# The Doppler-shifted spectrum in a uniform supercurrent

A pair potential whose phase grows linearly in space describes a condensate in uniform motion. We solve the Bogoliubov–de Gennes (BdG) equations for such a pair potential and find the flow velocity at which the excitation gap closes. We then impose self-consistency to obtain the largest current of the uniform state at zero temperature, and apply the results to the flow around a vortex.

## Premises and conventions

**Band.** The electrons have charge $-e$, with $e>0$, a fixed density $n$, and a parabolic band of mass $m$. There is no impurity scattering and no Zeeman term. Two geometries are treated together. For $d=3$ the Fermi surface is a sphere. For $d=2$ the system is a stack of uncoupled layers of spacing $a$, the Fermi surface is a cylinder, and all wave vectors and velocities lie in the plane of the layers. In both cases densities are counted per unit volume.

The quantities $p_F=\hbar k_F=mv_F$ and $E_F=p_F^2/2m$ belong to the normal gas of density $n$ at rest. Its density of states per spin varies with the kinetic energy $K$ as $K^{d/2-1}$. If $N_0$ is the value at the Fermi level, then

$$
n=2N_0\int_0^{E_F}\left(\frac{K}{E_F}\right)^{d/2-1}dK=\frac{4N_0E_F}{d},
\qquad\text{or}\qquad 2N_0\,p_Fv_F=d\,n. \tag{1}
$$

**Pairing.** A contact attraction $-g\,\psi_\uparrow^\dagger\psi_\downarrow^\dagger\psi_\downarrow\psi_\uparrow$ with $g>0$ is treated in mean-field theory in the spin-singlet channel. It acts on pair states within an energy $E_c$ of the Fermi level, and the Hartree shift is included in the chemical potential $\mu$. The pair potential is

$$
\Delta(\mathbf r)=-g\,\langle\psi_\downarrow(\mathbf r)\psi_\uparrow(\mathbf r)\rangle . \tag{2}
$$

Up to a constant, the mean-field Hamiltonian is a quadratic form in the two-component field $(\psi_\uparrow,\psi_\downarrow^\dagger)$. Its normal modes obey the BdG equations

$$
\begin{pmatrix} H_0 & \Delta(\mathbf r)\\ \Delta^*(\mathbf r) & -H_0^*\end{pmatrix}
\begin{pmatrix}u\\ v\end{pmatrix}
=E\begin{pmatrix}u\\ v\end{pmatrix},
\qquad
H_0=\frac{(-i\hbar\nabla+e\mathbf A)^2}{2m}-\mu . \tag{3}
$$

**Flow.** The pair potential is taken to be

$$
\Delta(\mathbf r)=\Delta\,\exp(2i\,\mathbf q\cdot\mathbf r), \tag{4}
$$

with a real, uniform amplitude $\Delta\ge0$. The vector potential $\mathbf A$ is uniform, and both $\mathbf q$ and $\mathbf A$ are held fixed. The magnetic field of the current is left out until the vortex is treated.

**Occupation.** The quasiparticles are in equilibrium with the lattice, which is at rest. A mode of energy $E$ is therefore occupied with the Fermi function $f(E)$. At $T=0$ this is $f(E)=\Theta(-E)$, where $\Theta$ is the unit step.

**Scales.** From Eq. (14) on, we work in the weak-coupling, quasiclassical limit. In this limit $\Delta$ and the energy shift caused by the flow are small compared with $E_c$, which is in turn small compared with $E_F$, and the leading order in these ratios is kept.

## Solution of the BdG equations

The upper off-diagonal element of (3) multiplies $v$ by $\exp(2i\mathbf q\cdot\mathbf r)$. If $u$ and $v$ are plane waves, their wave vectors must therefore differ by $2\mathbf q$. We divide this difference symmetrically and write, in a volume $\Omega$,

$$
u=\frac{U}{\sqrt\Omega}\exp[i(\mathbf k+\mathbf q)\cdot\mathbf r],
\qquad
v=\frac{V}{\sqrt\Omega}\exp[i(\mathbf k-\mathbf q)\cdot\mathbf r].
$$

This mode mixes the operators $c_{\mathbf k+\mathbf q\uparrow}$ and $c^\dagger_{-\mathbf k+\mathbf q\downarrow}$, so the paired electrons have total wave vector $2\mathbf q$.

The operator $-i\hbar\nabla+e\mathbf A$ multiplies $u$ by $\hbar\mathbf k+\hbar\mathbf q+e\mathbf A$. Its complex conjugate $i\hbar\nabla+e\mathbf A$, which appears in $H_0^*$, multiplies $v$ by $-\hbar\mathbf k+\hbar\mathbf q+e\mathbf A$. Both factors contain $\mathbf q$ and $\mathbf A$ in the same combination, which defines the superfluid velocity:

$$
m\mathbf v_s=\hbar\mathbf q+e\mathbf A . \tag{5}
$$

In the gauge $\mathbf A=0$ this is $\mathbf v_s=\hbar\mathbf q/m$. The energies of the two paired electrons, measured from $\mu$, are

$$
\frac{(\pm\hbar\mathbf k+m\mathbf v_s)^2}{2m}-\mu=\zeta_{\mathbf k}\pm\hbar\mathbf k\cdot\mathbf v_s ,
$$

where

$$
\zeta_{\mathbf k}=\frac{\hbar^2k^2}{2m}-\bar\mu,
\qquad
\bar\mu=\mu-\tfrac12mv_s^2 .
$$

The pairing shell is the set of states with $|\zeta_{\mathbf k}|<E_c$. After the common exponential is cancelled from each row, (3) becomes an eigenvalue problem for the column $(U,V)$ with the matrix

$$
M_{\mathbf k}=\hbar\mathbf k\cdot\mathbf v_s\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\begin{pmatrix}\zeta_{\mathbf k}&\Delta\\ \Delta&-\zeta_{\mathbf k}\end{pmatrix}. \tag{6}
$$

The term linear in $\mathbf v_s$ has opposite signs for the two electrons. The minus sign in front of $H_0^*$ reverses it once more, so it enters (6) as a multiple of the unit matrix. It thus shifts both eigenvalues equally and leaves the eigenvectors unchanged.

The second matrix in (6) has zero trace and determinant $-(\zeta_{\mathbf k}^2+\Delta^2)$. The eigenvalues of $M_{\mathbf k}$ are therefore

$$
E^\pm_{\mathbf k}=\hbar\mathbf k\cdot\mathbf v_s\pm\varepsilon_{\mathbf k},
\qquad
\varepsilon_{\mathbf k}=\sqrt{\zeta_{\mathbf k}^2+\Delta^2}. \tag{7}
$$

No expansion in $\mathbf v_s$ has been made. For the upper eigenvalue the first row of the eigenvalue equation reads $(\varepsilon_{\mathbf k}-\zeta_{\mathbf k})U=\Delta V$. With the normalisation $U^2+V^2=1$ it gives

$$
U_{\mathbf k}^2=\frac12\left(1+\frac{\zeta_{\mathbf k}}{\varepsilon_{\mathbf k}}\right),\qquad
V_{\mathbf k}^2=\frac12\left(1-\frac{\zeta_{\mathbf k}}{\varepsilon_{\mathbf k}}\right),\qquad
U_{\mathbf k}V_{\mathbf k}=\frac{\Delta}{2\varepsilon_{\mathbf k}} . \tag{8}
$$

The lower eigenvalue belongs to the orthogonal column $(-V_{\mathbf k},U_{\mathbf k})$.

Because $\varepsilon_{\mathbf k}$ is even in $\mathbf k$, the two branches are related by $E^-_{\mathbf k}=-E^+_{-\mathbf k}$. We use this relation to express the lower branch through excitations of opposite spin and wave vector. Define fermion operators $\gamma$ by the rotation

$$
\begin{aligned}
c_{\mathbf k+\mathbf q\uparrow}&=U_{\mathbf k}\,\gamma_{\mathbf k\uparrow}-V_{\mathbf k}\,\gamma^\dagger_{-\mathbf k\downarrow},\\
c^\dagger_{-\mathbf k+\mathbf q\downarrow}&=V_{\mathbf k}\,\gamma_{\mathbf k\uparrow}+U_{\mathbf k}\,\gamma^\dagger_{-\mathbf k\downarrow}.
\end{aligned} \tag{9}
$$

The block $\mathbf k$ of the Hamiltonian becomes $E^+_{\mathbf k}\gamma^\dagger_{\mathbf k\uparrow}\gamma_{\mathbf k\uparrow}+E^-_{\mathbf k}\gamma_{-\mathbf k\downarrow}\gamma^\dagger_{-\mathbf k\downarrow}$. Anticommuting the last two operators and summing over $\mathbf k$ gives

$$
H=\text{const}+\sum_{\mathbf k\sigma}E_{\mathbf k}\,\gamma^\dagger_{\mathbf k\sigma}\gamma_{\mathbf k\sigma},
\qquad E_{\mathbf k}\equiv E^+_{\mathbf k}. \tag{10}
$$

There is one quasiparticle for each wave vector and spin. Its energy $E_{\mathbf k}$ contains the Doppler shift $\hbar\mathbf k\cdot\mathbf v_s$, which is positive when $\mathbf k$ points along the flow and negative when it points against the flow.

## Gap equation, density and current

Write $f_{\mathbf k}=f(E_{\mathbf k})$ for the mean value of $\gamma^\dagger_{\mathbf k\sigma}\gamma_{\mathbf k\sigma}$. Averages of two different quasiparticle modes vanish in the equilibrium state of (10). Equation (9) then gives the pair amplitude

$$
\langle c_{-\mathbf k+\mathbf q\downarrow}c_{\mathbf k+\mathbf q\uparrow}\rangle=-U_{\mathbf k}V_{\mathbf k}\,(1-f_{\mathbf k}-f_{-\mathbf k}).
$$

Each such term enters (2) with the factor $\exp(2i\mathbf q\cdot\mathbf r)$, so the form (4) reproduces itself. Inserting (8) and dividing by $\Delta\neq0$, we obtain the gap equation

$$
\frac1g=\frac1\Omega\sum_{|\zeta_{\mathbf k}|<E_c}\frac{1-f_{\mathbf k}-f_{-\mathbf k}}{2\varepsilon_{\mathbf k}} . \tag{11}
$$

The occupations of the two electron states in block $\mathbf k$ also follow from (9):

$$
\begin{aligned}
n_{\mathbf k+\mathbf q\uparrow}&=U_{\mathbf k}^2f_{\mathbf k}+V_{\mathbf k}^2(1-f_{-\mathbf k}),\\
n_{-\mathbf k+\mathbf q\downarrow}&=U_{\mathbf k}^2f_{-\mathbf k}+V_{\mathbf k}^2(1-f_{\mathbf k}).
\end{aligned}
$$

Adding them and using (8) gives the density,

$$
n=\frac1\Omega\sum_{\mathbf k}\left[1-\frac{\zeta_{\mathbf k}}{\varepsilon_{\mathbf k}}\,(1-f_{\mathbf k}-f_{-\mathbf k})\right]. \tag{12}
$$

Their difference is $f_{\mathbf k}-f_{-\mathbf k}$, because $U_{\mathbf k}^2+V_{\mathbf k}^2=1$. The two electrons have the velocities $\mathbf v_s+\hbar\mathbf k/m$ and $\mathbf v_s-\hbar\mathbf k/m$. In the current, $\mathbf v_s$ therefore multiplies the sum of the occupations and $\hbar\mathbf k/m$ multiplies their difference. The electric current density is

$$
\mathbf j=-e\left[n\mathbf v_s+\frac1\Omega\sum_{\mathbf k}\frac{\hbar\mathbf k}{m}\,(f_{\mathbf k}-f_{-\mathbf k})\right]. \tag{13}
$$

The first term describes all electrons moving with velocity $\mathbf v_s$. The second is a backflow: it opposes the first, because the states with $\mathbf k$ against the flow have the lower energy and hence the larger occupation.

## The quasiclassical spectrum

In the pairing shell $|\zeta_{\mathbf k}|$ is small compared with $\bar\mu$. To leading order, the density of states and the length of $\mathbf k$ in the Doppler shift can then be given their values on the surface $\zeta_{\mathbf k}=0$. A sum over $\mathbf k$ becomes an integral over $\zeta$ with a constant weight, followed by an average over directions. At fixed direction, $E_{\mathbf k}$ and $f_{\mathbf k}$ are now even functions of $\zeta$.

This symmetry determines $\bar\mu$. A normal gas with Fermi energy $\bar\mu$ has the density $\Omega^{-1}\sum_{\mathbf k}(1-\operatorname{sgn}\zeta_{\mathbf k})$. Subtracting it from (12) leaves the summand

$$
\operatorname{sgn}\zeta_{\mathbf k}-\frac{\zeta_{\mathbf k}}{\varepsilon_{\mathbf k}}\,(1-f_{\mathbf k}-f_{-\mathbf k}),
$$

which is odd in $\zeta$ and integrates to zero. The two densities are equal, and so $\bar\mu=E_F$ to leading order. To this order $\zeta_{\mathbf k}$ coincides with the band energy of the gas at rest,

$$
\xi_{\mathbf k}=\frac{\hbar^2k^2}{2m}-E_F .
$$

Let $\mathbf v_F=v_F\hat{\mathbf k}$ be the Fermi velocity in the direction of $\mathbf k$, and let $\theta$ be the angle between $\mathbf k$ and $\mathbf v_s$. The upper branch of (7) becomes

$$
E_{\mathbf k}=\sqrt{\xi_{\mathbf k}^2+\Delta^2}+x\cos\theta,
\qquad x\equiv p_Fv_s , \tag{14}
$$

where $x$ is the largest Doppler shift on the Fermi surface. In the gauge $\mathbf A=0$ we have $x=\hbar v_Fq$, and the spectrum reads

$$
\boxed{\,E_{\mathbf k}=\sqrt{\xi_{\mathbf k}^2+\Delta^2}+\hbar\,\mathbf v_F\cdot\mathbf q\,}. \tag{15}
$$

Equation (7) shows what has been dropped. Since $\hbar k=p_F\sqrt{1+\xi_{\mathbf k}/E_F}$, replacing $\hbar k$ by $p_F$ changes the Doppler shift by the fraction $\xi_{\mathbf k}/2E_F$ in leading order. If $\mu$ rather than $\bar\mu$ is set equal to $E_F$, then $\zeta_{\mathbf k}=\xi_{\mathbf k}+mv_s^2/2$. Because $|\partial\varepsilon/\partial\zeta|\le1$, this adds to (15) a term of second order in $q$ whose magnitude is at most

$$
\tfrac12mv_s^2=\frac{x^2}{4E_F}.
$$

For $|\xi_{\mathbf k}|$ and $x$ of the order of $\Delta$, both corrections are of the order of $\Delta^2/E_F$.

## Closing of the excitation gap

The square root in (14) is smallest at $\xi_{\mathbf k}=0$, and the Doppler shift is most negative at $\theta=\pi$. For $x\le\Delta$ the excitation gap is therefore

$$
E_g=\Delta-x . \tag{16}
$$

The amplitude $\Delta$ in this formula has to satisfy (11). For $x<\Delta$ every $E_{\mathbf k}$ is positive, so at $T=0$ every $f_{\mathbf k}$ vanishes. The gap equation then reduces to

$$
\frac1{gN_0}=\int_0^{E_c}\frac{d\xi}{\sqrt{\xi^2+\Delta^2}}=\operatorname{arsinh}\frac{E_c}{\Delta}\simeq\ln\frac{2E_c}{\Delta}. \tag{17}
$$

The flow velocity does not appear in it. Its solution is the amplitude of the condensate at rest, $\Delta_0=2E_c\exp(-1/gN_0)$. The backflow in (13) vanishes as well, and we have

$$
\Delta=\Delta_0,\qquad E_g=\Delta_0-p_Fv_s,\qquad \mathbf j=-ne\,\mathbf v_s
\qquad(p_Fv_s<\Delta_0). \tag{18}
$$

The excitation gap and the amplitude of the pair potential are thus different quantities in a moving condensate. The first falls linearly with the velocity while the second stays constant.

The gap closes at the Landau velocity $v_L$. With the coherence length defined by $\xi_0=\hbar v_F/\pi\Delta_0$ (a length, to be distinguished from the energy $\xi_{\mathbf k}$), this velocity and the corresponding wave number in the gauge $\mathbf A=0$ are

$$
\boxed{\,v_L=\frac{\Delta_0}{p_F},\qquad q_L=\frac{mv_L}{\hbar}=\frac{\Delta_0}{\hbar v_F}=\frac1{\pi\xi_0}\,}. \tag{19}
$$

The threshold can also be found without setting $\hbar k=p_F$. By (7), all excitation energies are positive as long as $v_s<\varepsilon_{\mathbf k}/\hbar k$ for every $k$. With $K=\hbar^2k^2/2m$, $\bar\mu=E_F$ and $\Delta=\Delta_0$,

$$
\left(\frac{\varepsilon_{\mathbf k}}{\hbar k}\right)^2=\frac1{2m}\left(K-2E_F+\frac{E_F^2+\Delta_0^2}{K}\right).
$$

The right side is smallest at $K=\sqrt{E_F^2+\Delta_0^2}$, so that

$$
\min_k\frac{\varepsilon_{\mathbf k}}{\hbar k}
=\left[\frac{\sqrt{E_F^2+\Delta_0^2}-E_F}{m}\right]^{1/2}
=\frac{\Delta_0}{p_F}\left(1-\frac{\Delta_0^2}{8E_F^2}+\dots\right).
$$

This reduces to (19) in the quasiclassical limit.

## The depairing current

We define the depairing current density $j_c$ as the largest magnitude of $\mathbf j$ among the self-consistent solutions of the form (4) at $T=0$. By (18), the magnitude reached when the gap closes is

$$
j_0=nev_L=\frac{ne\Delta_0}{p_F}. \tag{20}
$$

To decide whether a larger current is possible, we must solve (11) and (13) for $x>\Delta$.

### Occupied states beyond the threshold

Put $c=\cos\theta$. By (14), $E_{\mathbf k}$ is negative when $c<0$ and $\sqrt{\xi^2+\Delta^2}<x|c|$. These states are occupied at $T=0$. The second condition requires $|c|>\Delta/x$ and $|\xi|<\xi_b$, where

$$
\xi_b=\sqrt{x^2c^2-\Delta^2}.
$$

In this region, for either sign of $c$, one of the two states $\pm\mathbf k$ is occupied. Hence $f_{\mathbf k}+f_{-\mathbf k}=1$ and $f_{\mathbf k}-f_{-\mathbf k}=-\operatorname{sgn}c$ there, and both combinations vanish elsewhere.

The region is thereby removed from the gap equation (11). For a given direction, the integral in (17) loses the part

$$
\int_0^{\xi_b}\frac{d\xi}{\sqrt{\xi^2+\Delta^2}}=\operatorname{arsinh}\frac{\xi_b}{\Delta}=\operatorname{arcosh}\frac{x|c|}{\Delta}.
$$

We eliminate the coupling constant by $1/gN_0=\ln(2E_c/\Delta_0)$ and introduce $s=x/\Delta>1$. The gap equation becomes

$$
\ln\frac{\Delta_0}{\Delta}=G(s),
\qquad
G(s)=\big\langle\operatorname{arcosh}(s|c|)\big\rangle' . \tag{21}
$$

The brackets denote the average over all directions, and the prime means that the integrand is set to zero for $|c|<1/s$. For a function of $|c|$ the average is $(2/\pi)\int_0^{\pi/2}d\theta$ when $d=2$ and $\int_0^1dc$ when $d=3$.

In the current (13) the components across the flow cancel by symmetry. The $\xi$ integral gives the width $2\xi_b$ of the occupied region, so the backflow term along $\mathbf v_s$ is

$$
-2N_0v_F\,\langle|c|\,\xi_b\rangle'=-2N_0v_F\,x\,\Big\langle|c|\sqrt{c^2-s^{-2}}\Big\rangle' .
$$

By (1), the prefactor $2N_0v_Fx$ equals $d\,nv_s$. The magnitude of the current is then

$$
j=nev_s\,[1-b(s)],
\qquad
b(s)=d\,\Big\langle|c|\sqrt{c^2-s^{-2}}\Big\rangle' . \tag{22}
$$

As $\Delta\to0$, the backflow fraction $b$ tends to $d\langle c^2\rangle=1$. The current then vanishes, as it must for a normal gas in equilibrium with the lattice.

To evaluate $G$ we differentiate it. The moving boundary of the average contributes nothing, since $\operatorname{arcosh}1=0$. Thus

$$
\frac{dG}{ds}=\frac1s\left\langle\frac{|c|}{\sqrt{c^2-s^{-2}}}\right\rangle',
\qquad G(1)=0 . \tag{23}
$$

The remaining averages are expressed through the variable

$$
w=\sqrt{1-s^{-2}}=\sqrt{1-\Delta^2/x^2},
$$

which runs from 0 at the closing of the gap to 1 at $\Delta=0$.

### Cylindrical Fermi surface

For $d=2$ substitute $y=\sin\theta$. Then $c\,d\theta=dy$ and $c^2-s^{-2}=w^2-y^2$, and (22) and (23) give

$$
b=\frac4\pi\int_0^w\sqrt{w^2-y^2}\,dy=w^2,
\qquad
\frac{dG}{ds}=\frac{2}{\pi s}\int_0^w\frac{dy}{\sqrt{w^2-y^2}}=\frac1s .
$$

It follows that $G=\ln s$. The gap equation (21) reads $\ln(\Delta_0/\Delta)=\ln(x/\Delta)$, from which $\Delta$ cancels and leaves $x=\Delta_0$. All solutions with $0<\Delta<x$ therefore lie at the single velocity $v_s=v_L$, and there is no paired solution at a higher velocity. Along this family the current is

$$
j=nev_L(1-w^2)=j_0\,\frac{\Delta^2}{\Delta_0^2},
$$

which does not exceed $j_0$. The depairing current of the cylinder is

$$
\boxed{\,j_c=\frac{ne\Delta_0}{p_F}\qquad(d=2)\,}. \tag{24}
$$

### Spherical Fermi surface

For $d=3$ the two averages are

$$
b=3\int_{1/s}^1c\sqrt{c^2-s^{-2}}\,dc=w^3,
\qquad
\frac{dG}{ds}=\frac1s\int_{1/s}^1\frac{c\,dc}{\sqrt{c^2-s^{-2}}}=\frac ws .
$$

From $s=(1-w^2)^{-1/2}$ we have $ds/s=w\,dw/(1-w^2)$, and so

$$
G=\int_0^w\frac{y^2\,dy}{1-y^2}=\frac12\ln\frac{1+w}{1-w}-w .
$$

Subtracting $\ln s=-\tfrac12\ln(1-w^2)$ from both sides of (21) gives $\ln(\Delta_0/x)=\ln(1+w)-w$. Together with $\Delta=x\sqrt{1-w^2}$ and (22), this yields the solution in parametric form:

$$
\frac{v_s}{v_L}=\frac{\exp w}{1+w},\qquad
\frac{\Delta}{\Delta_0}=\sqrt{\frac{1-w}{1+w}}\,\exp w,\qquad
\frac{j}{j_0}=\frac{(1-w^3)\exp w}{1+w}. \tag{25}
$$

The logarithmic derivative of $v_s$ with respect to $w$ is $w/(1+w)$, which is positive. The velocity thus rises monotonically from $v_L$ to $\tfrac12\exp(1)\,v_L$, where $\Delta$ reaches zero. Between these two velocities the state is paired and carries a current, although it has excitations of zero energy at $|\xi|=\xi_b$.

The current is stationary where

$$
\frac{d\ln j}{dw}=\frac{w}{1+w}-\frac{3w^2}{1-w^3}
=\frac{w\,[\,2-(1+w)^3\,]}{(1+w)(1-w^3)}
$$

vanishes. This derivative changes from positive to negative at $w_c=2^{1/3}-1$, which is therefore the maximum. The depairing current of the sphere is

$$
\boxed{\,j_c=\frac{(1-w_c^3)\exp w_c}{2^{1/3}}\;\frac{ne\Delta_0}{p_F}\qquad(d=3)\,}. \tag{26}
$$

Equation (25) gives the following values at the three distinguished points.

| State for $d=3$ | $w$ | $v_s/v_L$ | $\Delta/\Delta_0$ | $j/j_0$ |
|---|---|---|---|---|
| Excitation gap closes | 0 | 1 | 1 | 1 |
| Current is largest | 0.2599 | 1.029 | 0.9939 | 1.011 |
| Pair potential vanishes | 1 | 1.359 | 0 | 0 |

The depairing current of the sphere exceeds $ne\Delta_0/p_F$ by 1.1 per cent. Equations (24) and (26) hold under the premises used: a clean parabolic band, isotropic weak-coupling pairing in mean-field theory, uniform flow, and quasiparticles in equilibrium with the lattice at $T=0$.

The current peaks at $v_s$ = 1.029 $v_L$, just beyond the closing of the excitation gap, as the figure shows by plotting $j/j_0$, $\Delta/\Delta_0$ and $E_g/\Delta_0$ from (18) and (25) against the flow velocity for the sphere at $T=0$. Below $v_L$ the current rises and the gap falls linearly, while the pair amplitude keeps the value $\Delta_0$. Past the peak the state is gapless but still paired, and $j$ and $\Delta$ fall until both vanish at $v_s$ = 1.359 $v_L$.

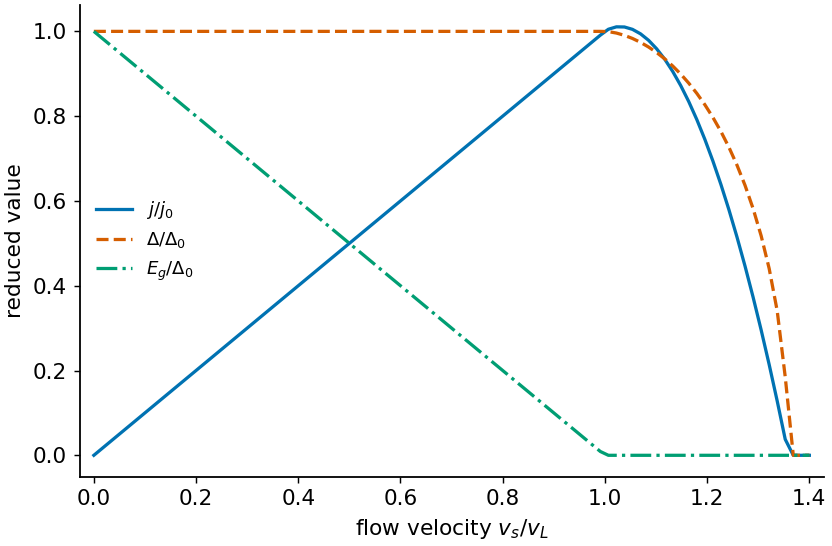

## Illustration: the flow around a vortex

Consider a straight vortex perpendicular to the layers of a model superconductor with $d=2$. In cylindrical coordinates $(r,\varphi,z)$ the pair potential has the phase factor $\exp(i\varphi)$. Comparison with (4) shows that the local value of $\mathbf q$ is half the phase gradient, $\mathbf q=\hat{\boldsymbol\varphi}/2r$.

We add two premises. First, at distances $r\gg\xi_0$ the spectrum and the current are taken to be those of a uniform flow with the local velocity (5). Second, the penetration depth $\lambda$ defined below is large compared with $\xi_0$, and the magnetic flux through the core is dropped.

Away from the axis $\nabla\times\mathbf q=0$, so the curl of (5) is $m\nabla\times\mathbf v_s=e\mathbf B$. Where $v_s<v_L$, Ampère's law and (18) give $\nabla\times\mathbf B=-\mu_0ne\,\mathbf v_s$. Eliminating $\mathbf B$ for an azimuthal flow $v_s(r)$ leads to

$$
\frac{d^2v_s}{dr^2}+\frac1r\frac{dv_s}{dr}-\left(\frac1{r^2}+\frac1{\lambda^2}\right)v_s=0,
\qquad
\lambda^2=\frac{m}{\mu_0ne^2}.
$$

The solution that decays at large $r$ is proportional to the modified Bessel function $K_1(r/\lambda)$. To fix its amplitude, integrate (5) around a circle of radius $r$ that encloses the flux $\Phi(r)$:

$$
2\pi r\,mv_s=\pi\hbar+e\,\Phi(r).
$$

By the second premise the flux term drops out for $r\ll\lambda$, where $v_s$ must then approach $\hbar/2mr$. Since $K_1(y)\to1/y$ for small $y$,

$$
v_s(r)=\frac{\hbar}{2m\lambda}\,K_1\!\left(\frac r\lambda\right). \tag{27}
$$

Multiplying by $p_F$ and using $\hbar v_F=\pi\xi_0\Delta_0$, we obtain the local Doppler energy. By (18) and (24), the same ratio gives the local gap and the local current:

$$
\frac{x(r)}{\Delta_0}=1-\frac{E_g(r)}{\Delta_0}=\frac{j(r)}{j_c}
=\frac{\pi\xi_0}{2r}\cdot\frac r\lambda K_1\!\left(\frac r\lambda\right). \tag{28}
$$

The last factor describes magnetic screening and tends to 1 for $r\ll\lambda$. In that range the Doppler energy falls as $1/r$. Extrapolated inwards, it reaches $\Delta_0$ at $r_c=\pi\xi_0/2$. This radius lies outside the range $r\gg\xi_0$, so it sets the scale at which the local description ends.

For the numbers we assume a mass of 4 free-electron masses, a Fermi wave number $k_F$ = 2.5 nm⁻¹, a layer spacing $a$ = 0.6 nm and a pair amplitude $\Delta_0$ = 1 meV. All four are assumed parameters, and the results describe this model and no particular compound. Each layer holds $k_F^2/2\pi$ electrons per unit area, so $n=k_F^2/2\pi a$. The scales of the model follow.

| Quantity | Formula | Value |
|---|---|---|
| Electron density | $k_F^2/2\pi a$ | 1.66 × 10²⁷ m⁻³ |
| Fermi energy | $p_F^2/2m$ | 59.5 meV |
| Fermi velocity | $p_F/m$ | 7.24 × 10⁴ m/s |
| Coherence length | $\hbar v_F/\pi\Delta_0$ | 15.2 nm |
| Penetration depth | $\sqrt{m/\mu_0ne^2}$ | 261 nm |
| Landau velocity | $\Delta_0/p_F$ | 608 m/s |
| Depairing current density | $ne\Delta_0/p_F$ | 1.61 × 10¹¹ A/m² |
| Radius $r_c$ | $\pi\xi_0/2$ | 23.8 nm |

Take a point at $r$ = 100 nm from the axis. The ratios that enter the premises are $\Delta_0/E_F$ = 0.017, $\lambda/\xi_0$ = 17 and $r/\xi_0$ = 6.6. The screening factor in (28) is 0.881, and (27) gives a flow velocity of 128 m/s, which is below $v_L$. The pair amplitude there keeps the value $\Delta_0$, and no quasiparticle state is occupied.

The Doppler energy at this point is $x$ = 0.210 meV, while the second-order energy $mv_s^2/2$ is 1.8 × 10⁻⁴ meV. On the Fermi surface, (14) gives an excitation energy of 1.210 meV for $\mathbf k$ along the flow, 1 meV for $\mathbf k$ in the radial direction, and 0.7902 meV for $\mathbf k$ against the flow. The last of these is the local gap $E_g$; a numerical minimisation of the unexpanded spectrum (7) over $k$, with $\bar\mu=E_F$, gives 0.7902 meV. The local current density is 3.39 × 10¹⁰ A/m². It amounts to 21.0 per cent of the depairing current density, and the flow lowers the excitation gap by the same percentage.